# Equivalence of the energy-minimum and force-balance critical thickness

## Statement

A strained layer of thickness $h$ can relieve its misfit by forming dislocations in the interface with its substrate. Two criteria define a critical thickness for this process.

- **Energy criterion.** Let $U(h,\rho)$ be the energy per unit area when the interface holds a square net of misfit dislocations, with $\rho$ lines per unit length in each of two directions. The thickness $h_E$ is the one at which $\partial U/\partial\rho$ vanishes as $\rho\to0$.
- **Force criterion.** Let $F(h)$ be the net force on an isolated threading arm that joins a long misfit segment to the surface, counted positive when it lengthens the segment. The thickness $h_F$ is the one at which $F$ vanishes.

**Theorem.** If the array is dilute and both criteria use the same line energy $E_d(h)$, then at every thickness

$$\left.\frac{\partial U}{\partial\rho}\right|_{\rho\to0}=-2F(h),\qquad F(h)=Mfb_eh-E_d(h).\tag{1}$$

Here $M$ is the biaxial modulus, $f$ the misfit and $b_e$ the edge component of the Burgers vector in the interface plane. The factor 2 counts the two sets of lines. Hence $h_E=h_F=h_c$, where

$$Mfb_eh_c=E_d(h_c).\tag{2}$$

The equality holds whatever the form of the function $E_d(h)$.

## Conventions

The substrate fills $z<0$ and the layer $0<z<h$. The surface $z=h$ is free of traction and has no energy or stress of its own. The axes $x$, $y$, $z$ lie along $[110]$, $[\bar110]$ and $[001]$.

The misfit is $f=(a_L-a_S)/a_L>0$, with $a_L$ and $a_S$ the lattice constants of the free layer and the substrate. The coherent layer has $\varepsilon_{xx}=\varepsilon_{yy}=-f$ and $\sigma_{zz}=0$, and the substrate is unstressed. For an isotropic layer with shear modulus $G$ and Poisson ratio $\nu$, Hooke's law gives $\varepsilon_{zz}=2\nu f/(1-\nu)$ and the misfit stress

$$\boldsymbol\sigma^0=-Mf\,\mathrm{diag}(1,1,0),\qquad M=\frac{2G(1+\nu)}{1-\nu}.\tag{3}$$

The Burgers vector is the integral of the elastic displacement gradient around a circuit that is right-handed about the line direction. For a line along $+y$ it is $\mathbf b=(b_e,b_s,b_n)$, with $b_s$ the screw component and $b_n$ the edge component normal to the interface. A 60° dislocation with $\mathbf b$ along $[011]$ has

$$b_e=b_s=\frac b2,\qquad b_n=\frac b{\sqrt2}.\tag{4}$$

Its glide plane $(\bar1\bar11)$ contains the $y$ axis and is inclined to the interface by an angle $\varphi$ with $\tan\varphi=b_n/b_e$. All lines within one set have the same Burgers vector. The second set is the first turned by a right angle about $z$, with either sign of the screw component.

The line energy $E_d(h)$ is the energy per unit length, core included, of one straight dislocation at depth $h$ in the body without misfit stress.

## First derivation: evaluation of both criteria from the stress fields

This route computes $U$ by superposing elastic fields, computes $F$ from the Peach–Koehler law, and compares the two. Layer and substrate are linear, isotropic and have the same $G$ and $\nu$.

### Mean fields of the net

Consider the set along $y$, and write $\langle\cdot\rangle$ for an average over a plane of constant $z$. Take a Burgers circuit one period $1/\rho$ wide. Its vertical sides cancel by periodicity. A circuit wholly in the substrate encloses no line, so the mean in-plane strain there equals its value at great depth, which is zero. A circuit with its upper side in the layer encloses one line. In the layer, therefore,

$$\langle\varepsilon_{xx}\rangle=\rho b_e,\qquad\langle\varepsilon_{xy}\rangle=\tfrac12\rho b_s,\qquad\varepsilon_{yy}=0.\tag{5}$$

The averaged equilibrium equations make $\langle\sigma_{iz}\rangle$ independent of $z$, and the free surface makes it zero. Hooke's law then gives zero mean stress in the substrate and, in the layer,

$$\langle\sigma_{yy}\rangle=\frac{2G\nu}{1-\nu}\rho b_e,\qquad\langle\sigma_{xy}\rangle=G\rho b_s.\tag{6}$$

The set along $x$ has $\langle\varepsilon_{yy}\rangle=\rho b_e$, $\varepsilon_{xx}=0$ and $\langle\varepsilon_{xy}\rangle=\eta\rho b_s/2$. Here $\eta=+1$ if the shears of the two sets add and $\eta=-1$ if they cancel.

### Energy of the net

The elastic energy is quadratic in the strain. It is thus the sum of the energies of the separate fields and of one interaction integral $\int\boldsymbol\sigma^{(1)}:\boldsymbol\varepsilon^{(2)}\,dV$ for each pair of fields. Per unit area there are five contributions.

**Misfit field.** Equation (3) gives $Mf^2h$.

**Misfit field with the dislocations.** Since $\boldsymbol\sigma^0$ is uniform in the layer, it couples to the mean strain. By (5), each set contributes $-Mfh\,\rho b_e$.

**Separate dislocations.** The line length per unit area is $2\rho$, which gives $2\rho E_d$.

**Crossing sets.** One field depends on $(x,z)$ and the other on $(y,z)$, so the average of their product is the product of their averages. Equation (6) and the mean strain of the second set give $\chi\rho^2$, where

$$\chi=Gh\left(\frac{2\nu}{1-\nu}b_e^2+\eta b_s^2\right).\tag{7}$$

There are $\rho^2$ crossings per unit area, so $\chi$ is the energy of one crossing.

**Parallel lines.** The half-space solution for straight dislocations gives the interaction energy per unit length of two equal lines at depth $h$ and separation $x$. With $s=4h^2/x^2$,

$$V(x)=K\ln(1+s)+Ab_e^2\frac{s(s+3)}{(1+s)^2}-Ab_n^2\frac{s(3s+1)}{(1+s)^2},\tag{8}$$

$$A=\frac{G}{4\pi(1-\nu)},\qquad K=A\left[b_e^2+b_n^2+(1-\nu)b_s^2\right].\tag{9}$$

Counting each pair once, the two sets contribute $2\rho S$ with $S=\sum_{n\ge1}V(n/\rho)$. Put $q=2\pi h\rho$, so that $s=q^2/(\pi n)^2$ in the $n$th term. Euler's product gives $\sum\ln(1+s)=\ln(\sinh q/q)$. Applying $q\,d/dq$ once and twice gives

$$\sum\frac{s}{1+s}=\frac{q\coth q-1}{2},\qquad\sum\frac{s^2}{(1+s)^2}=\frac14\left(q\coth q+\frac{q^2}{\sinh^2q}-2\right).$$

The two fractions in (8) are linear combinations of these summands, and so

$$\begin{aligned}S={}&K\ln\frac{\sinh q}{q}+Ab_e^2\left(q\coth q-\frac{q^2}{2\sinh^2q}-\frac12\right)\\&-Ab_n^2\left(q\coth q+\frac{q^2}{2\sinh^2q}-\frac32\right).\end{aligned}\tag{10}$$

For small $q$ this becomes $S=A[4b_e^2+(1-\nu)b_s^2]\,q^2/6+O(q^4)$.

The five contributions add up to

$$U=Mf^2h-2\rho\,(Mfb_eh-E_d)+\chi\rho^2+2\rho S.\tag{11}$$

The crossing term is of order $\rho^2$ and the last term of order $\rho^3$. Neither contributes to the slope at zero density:

$$\left.\frac{\partial U}{\partial\rho}\right|_{\rho\to0}=-2\,(Mfb_eh-E_d).\tag{12}$$

### Force on the arm

Let a single dislocation run along $+y$ in the interface and then rise to the surface along any curve in its glide plane. By the Peach–Koehler law, the misfit stress exerts the force $(\boldsymbol\sigma^0\mathbf b)\times d\mathbf l$ on an element $d\mathbf l$. From (3), $\boldsymbol\sigma^0\mathbf b=-Mf\,(b_e,b_s,0)$, so the $y$ component of this force is $Mfb_e\,dz$. The total driving force is

$$\int_0^hMfb_e\,dz=Mfb_eh,\tag{13}$$

independent of the shape of the arm.

For the action of the dislocation on itself, treat it as a flexible line whose energy per unit length depends on depth and direction but not on $y$. The image force then has no $y$ component, and the end at the surface slides freely. The remaining force along $y$ is transmitted at the foot of the arm by the misfit segment. The axial pull of a straight line equals its energy per unit length. Calling the value assigned to the segment $T(h)$,

$$F=Mfb_eh-T(h).\tag{14}$$

### Comparison

Equations (12) and (14) give

$$\left.\frac{\partial U}{\partial\rho}\right|_{\rho\to0}+2F=2\,(E_d-T).\tag{15}$$

With $T=E_d$ this is (1), and (2) follows. Conversely, if both criteria are met at one thickness, (15) requires $T=E_d$ at that thickness. ∎

## Second derivation: reversible work of building the net

This route uses neither the stress field of a dislocation nor the Peach–Koehler law. It rests on the energy being a function of the state, so that the energy of the net equals the work of making it along any reversible path.

### Force as a rate of work

Let an external agent move an isolated arm of steady shape slowly through a distance $\delta L$ along the interface. The agent balances the net force $F$ and so does the work $-F\,\delta L$, which is stored in the body. The layer is uniform in its plane, so $F$ does not depend on the position of the arm. By symmetry it is the same for both sets.

### Construction of the net

Take a square cell of side $D$ with periodic boundaries, initially coherent, and insert $N=\rho D$ lines in each direction, one after another. Each line is made in three stages.

1. A half-loop is introduced from the surface and its two arms are separated.
2. One arm is driven across the cell, laying down a misfit segment.
3. This arm meets the periodic copy of the other, and the two annihilate.

Without end effects and other lines, the work for one line would be $-FD$. Two corrections arise.

The first comes from creating the arms, from their mutual attraction and from their annihilation. Assume that its magnitude is at most $Q$, a bound independent of $D$.

The second comes from the lines already laid and from the periodic copies. Let $\Delta(\rho)$ bound the magnitude of their force on the moving arm, averaged over its path, for every line and every large cell. In this route the array is called dilute if $\Delta(\rho)\to0$ as $\rho\to0$.

The work $w_k$ for the $k$th line then satisfies

$$|w_k+FD|\le\Delta(\rho)\,D+Q.\tag{16}$$

No arms remain in the final state, which is the square net. The sum of the $2N$ works is therefore $D^2[U(h,\rho)-U(h,0)]$. Summing (16) and dividing by $ND=\rho D^2$ gives

$$\left|\frac{U(h,\rho)-U(h,0)}{\rho}+2F\right|\le2\Delta(\rho)+\frac{2Q}{D}.\tag{17}$$

Let $D\to\infty$ at fixed $\rho$, which removes the last term, and then let $\rho\to0$. The right side tends to zero. The derivative at zero density thus exists and equals $-2F$. This proves the first part of (1), and with it $h_E=h_F$, before either side has been evaluated.

### Value of the force

Far behind the arm the state is that of an infinite straight dislocation, and far ahead it is the coherent layer. An advance by $\delta L$ translates the region around the arm unchanged. Its net effect is to replace a coherent slice of length $\delta L$ by a slice that contains the straight dislocation. Hence $-F$ is the work per unit length needed to form that dislocation in the stressed layer.

Form it by the Volterra construction. Cut the glide plane from the surface to the interface, over a width $h/\sin\varphi$. Displace the face toward which the normal $\mathbf n=(-\sin\varphi,0,\cos\varphi)$ points by $\mathbf b$ relative to the other face, and rejoin the faces.

In a linear body the traction on the cut has two parts. One grows in proportion to the slip and is present without misfit as well. The work against it, together with the core energy, is $E_d$ by definition. The other is the misfit traction $\boldsymbol\sigma^0\mathbf n=(Mf\sin\varphi,0,0)$, which stays constant during the slip and releases the energy

$$(\mathbf b\cdot\boldsymbol\sigma^0\mathbf n)\,\frac{h}{\sin\varphi}=Mfb_eh\tag{18}$$

per unit length. Therefore $-F=E_d-Mfb_eh$, which is the second part of (1). ∎

## What each route assumes

Both routes take a flat layer of uniform misfit on a semi-infinite substrate, and two equivalent sets of straight lines that cross without reacting. The arm already exists and glides without friction. Equation (2) is thus a condition of equilibrium and contains no rate of nucleation or glide.

| Point | Stress-field route | Reversible-work route |
|---|---|---|
| Elasticity | Linear, isotropic, equal moduli in layer and substrate | An energy that is a function of state; linearity for the value of $F$ |
| Arm | Flexible line of any shape in the glide plane | Any shape that translates unchanged |
| Same line energy | Imposed as $T=E_d$ | Follows from using one energy for both criteria |
| Dilution | Derived from (7) and (10), with no extra core energy at crossings | Assumed as $\Delta(\rho)\to0$ |
| End effects | Absent, since the lines are infinite | Bounded by $Q$ |
| Outcome | $U$ at finite density and its slope | The slope at zero density |

The fields of the first route satisfy the dilution premise of the second. A new line meets at most $\rho$ crossings per unit length and has parallel neighbours on two sides, so one may take $\Delta=|\chi|\rho+2\sum_{n\ge1}|V(n/\rho)|$. This tends to zero with $\rho$ because $V$ falls as $x^{-2}$.

The second route makes no use of isotropy or of equal moduli. It therefore extends (1) to a cubic (001) layer on a different cubic substrate, with $M$ and $E_d$ taken for that pair.

The energy criterion is local in $\rho$, and (11) shows what this implies. For $\chi>0$, a minimum of $U$ moves out from zero density as $F$ turns positive, lying at $\rho=F/\chi$ to first order in $F$. For 60° dislocations with $\eta=-1$ and $\nu<1/3$, (7) gives $\chi<0$. At $h_c$ the difference $U(h_c,\rho)-U(h_c,0)=\chi\rho^2+O(\rho^3)$ is then negative for small $\rho$. By continuity, a net of finite density has less energy than the coherent layer slightly below $h_c$. The theorem concerns the slope at zero density and holds for both signs of $\chi$.

## 60° dislocations in a model of Si$_{0.8}$Ge$_{0.2}$ on Si(001)

In the isotropic half-space, the image force on a dislocation parallel to the surface gives $dE_d/dh=K/h$. Integration, with (4) and (9), yields

$$E_d=K\ln\frac{h}{r_c},\qquad K=\frac{Gb^2(1-\nu/4)}{4\pi(1-\nu)}.\tag{19}$$

The constant of integration $r_c$ is an effective core radius that contains the core energy, and $h\gg r_c$ is assumed. Equations (1) and (2) become

$$F=K\left(\frac h\ell-\ln\frac h{r_c}\right),\qquad h_c=\ell\ln\frac{h_c}{r_c},\qquad\ell=\frac{b\,(1-\nu/4)}{4\pi(1+\nu)f}.\tag{20}$$

The force is convex in $h$ and has its minimum at $h=\ell$. For $\ell>er_c$, with $e$ the base of the natural logarithm, this minimum is negative and there are two roots. The lower lies between $r_c$ and $er_c$, outside the premise $h\gg r_c$. The upper, at which $F$ turns positive, is $h_c$.

The model has an assumed misfit $f$ = 0.008, an assumed Burgers vector length $b$ = 0.38 nm and an assumed core radius $r_c$ = 0.1 nm. Layer and substrate are both assumed to have the isotropic Voigt averages of the elastic constants of silicon. The compiled values (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The averages are

$$G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad\Lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,\qquad\nu=\frac{\Lambda}{2(\Lambda+G)}.$$

They give $G$ = 68.0 GPa, $\nu$ = 0.218 and $M$ = 212 GPa, and hence $K$ = 5.90 eV/nm and $\ell$ = 2.94 nm. The critical thickness of the model is $h_c$ = 14.6 nm. There the driving force and the line energy both equal 29.4 eV/nm.

The approach to the dilute limit follows from (11). The energy released per unit length of dislocation is

$$-\frac{U(h,\rho)-U(h,0)}{2\rho}=F-\frac{\chi\rho}{2}-S.\tag{21}$$

For a layer with $h$ = 20 nm it takes the following values, which tend to $F$ for both signs of $\eta$.

| Spacing $1/\rho$ (nm) | $\eta=+1$ (eV/nm) | $\eta=-1$ (eV/nm) |
|---|---|---|
| 100 | 4.899 | 7.965 |
| 1000 | 8.682 | 8.988 |
| 10000 | 8.916 | 8.947 |
| $\infty$ (force $F$) | 8.940 | 8.940 |

If the force balance is instead given the line energy $T=K\ln(h/r_c')$, with a different assumed radius $r_c'$ = 0.4 nm, it yields $h_F$ = 9.20 nm while $h_E$ remains 14.6 nm. By (15), this difference comes from the offset $E_d-T=K\ln(r_c'/r_c)$ and vanishes when the two radii are equal.

The plot below compares the force $F$ with the energy released per unit length, (21), as functions of thickness for $f$ = 0.008 and $r_c$ = 0.1 nm. At a spacing of 100 nm the released energy departs visibly from $F$ and depends on $\eta$, whereas at 1000 nm, shown for $\eta=+1$, it nearly coincides with $F$ and changes sign close to $h_c$. Giving the force balance the radius $r_c'$ = 0.4 nm instead raises the force by the same amount at every thickness and moves its zero down to 9.20 nm.

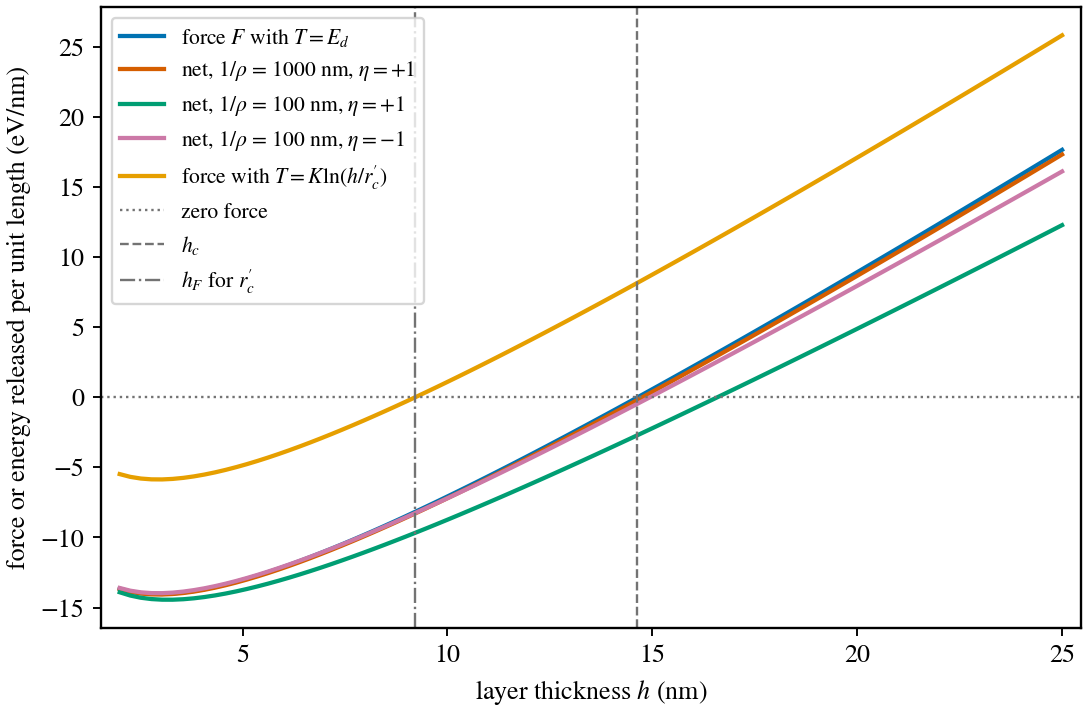

